**On the model.** Represent each of two CO₂ molecules by one structureless bead of mass $M$ = 44 amu. Their interaction depends on one coordinate, the separation $r$:

$$V(r)=C\varepsilon\left[(\sigma/r)^n-(\sigma/r)^m\right],\qquad n>m>0,$$

with $C,\varepsilon,\sigma>0$. It vanishes at $r=\sigma$ and at infinity, and its depth is $D=-\min V$. The steep model has the assumed parameters $n$ = 24, $m$ = 6, $\varepsilon/k_B$ = 360 K and $\sigma$ = 3.7 Å. All numbers below belong to the model.

**On finding the well without calculus.** Substituting $y=4^{1/3}(\sigma/r)^6$ gives a quartic that factorises:

$$V=4^{-4/3}C\varepsilon\,(y^4-4y)=4^{-4/3}C\varepsilon\left[(y-1)^2(y^2+2y+3)-3\right].$$

Since $y^2+2y+3>0$, the minimum lies at $y=1$, that is, at $r_{\min}=2^{1/9}\sigma$. Its depth is $3\cdot4^{-4/3}C\varepsilon$, so $D=\varepsilon$ requires $C=4^{4/3}/3$.

**On the curvature of this pair.** With that $C$ and $x=r/r_{\min}$, we have $y=x^{-6}$ and, with primes denoting $d/dr$,

$$V=\frac{\varepsilon}{3}\left(x^{-24}-4x^{-6}\right),\qquad V''=\frac{\varepsilon}{r_{\min}^2}\left(200x^{-26}-56x^{-8}\right).$$

The curvature at the minimum is $k=144\,\varepsilon/r_{\min}^2$, and $V''$ vanishes at $x^{18}=25/7$.

**On where the general prefactor comes from.** For arbitrary exponents,

$$V'=\frac{C\varepsilon}{r}\left(\frac{\sigma}{r}\right)^m\left[m-n\left(\frac{\sigma}{r}\right)^{n-m}\right].$$

The bracket rises monotonically from $-\infty$ to $m$, so there is one stationary point, a minimum:

$$r_{\min}=\sigma\left(\frac nm\right)^{1/(n-m)}.$$

There the repulsive term is $m/n$ times the attractive term in magnitude, giving $D=C\varepsilon(1-m/n)(m/n)^{m/(n-m)}$. Hence $D=\varepsilon$ if and only if

$$C=\frac{n}{n-m}\left(\frac nm\right)^{m/(n-m)}.$$

**On why the product $nm$ appears.** Eliminating $\sigma$ in favour of $r_{\min}$ gives

$$V=\frac{\varepsilon}{n-m}\left(mx^{-n}-nx^{-m}\right).$$

Differentiation brings down the missing exponent in each term, making $nm$ a common factor:

$$V''=\frac{nm\,\varepsilon}{(n-m)\,r_{\min}^2}\left[(n+1)x^{-n-2}-(m+1)x^{-m-2}\right].$$

The bracket equals $n-m$ at $x=1$ and has a single zero, the inflection. Therefore

$$k=V''(r_{\min})=\frac{nm\,\varepsilon}{r_{\min}^2},\qquad r_{\mathrm{inf}}=r_{\min}\left(\frac{n+1}{m+1}\right)^{1/(n-m)}.$$

Setting $n=24$, $m=6$ reproduces the prefactor, minimum, curvature and inflection found from the quartic.

**On what the inflection means.** At $r_{\mathrm{inf}}$ the curvature turns from positive to negative, so the attraction $V'$ peaks at

$$f_{\max}=\frac{nm\,\varepsilon}{(n+1)\,r_{\min}}\left(\frac{m+1}{n+1}\right)^{(m+1)/(n-m)}.$$

A constant pull exceeding $f_{\max}$ leaves the pair without an equilibrium separation.

**On what steepness changes.** A non-rotating pair has reduced mass $M/2$ and harmonic wavenumber $\tilde\nu=\sqrt{2k/M}/(2\pi c)$, with $c$ the speed of light. The table compares the steep model with a 12–6 pair of equal $\varepsilon$, $\sigma$ and $M$.

| Quantity | 24–6 | 12–6 |
|---|---|---|
| $C$ | 2.117 | 4 |
| $r_{\min}$ (Å) | 3.996 | 4.153 |
| $r_{\mathrm{inf}}$ (Å) | 4.289 | 4.604 |
| $k$ (N/m) | 4.48 | 2.07 |
| $f_{\max}$ (meV/Å) | 27.3 | 20.1 |
| $\tilde\nu$ (cm⁻¹) | 58.8 | 40.0 |

The steep well is stiffer by $2^{10/9}$ = 2.16: a factor 2 comes from $nm$, and $2^{1/9}$ from the smaller $r_{\min}$.

**On keeping the prefactor 4.** Changing $C$ rescales $V$ without moving its minimum or inflection. Using $C=4$ with the 24–6 exponents thus leaves both distances intact but multiplies depth, curvature and peak attraction by 1.89. The depth becomes $D/k_B$ = 680 K instead of 360 K.

What does steepness do to the well, and what does the prefactor do? The plot shows $V(r)/k_B$ for the 12–6 pair and for the 24–6 pair with each prefactor, all at $\varepsilon/k_B$ = 360 K and $\sigma$ = 3.7 Å. With $C=4^{4/3}/3$ the steep well has the same depth $\varepsilon$ as the 12–6 well but is narrower, with its minimum at 3.996 Å instead of 4.153 Å; with $C=4$ that minimum stays in place and is 1.89 times as deep.

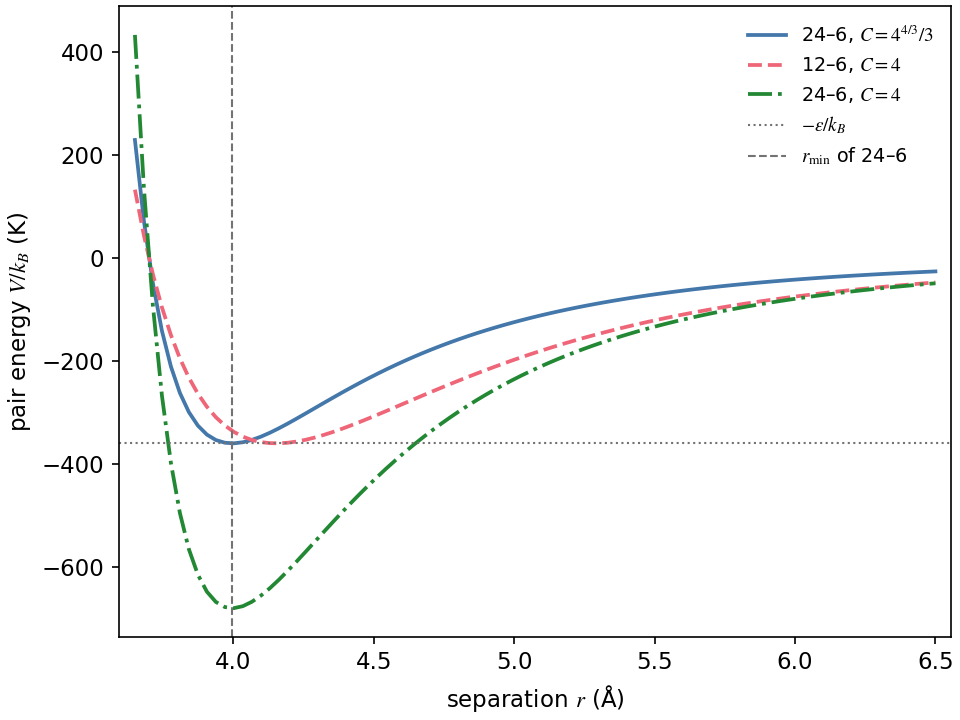

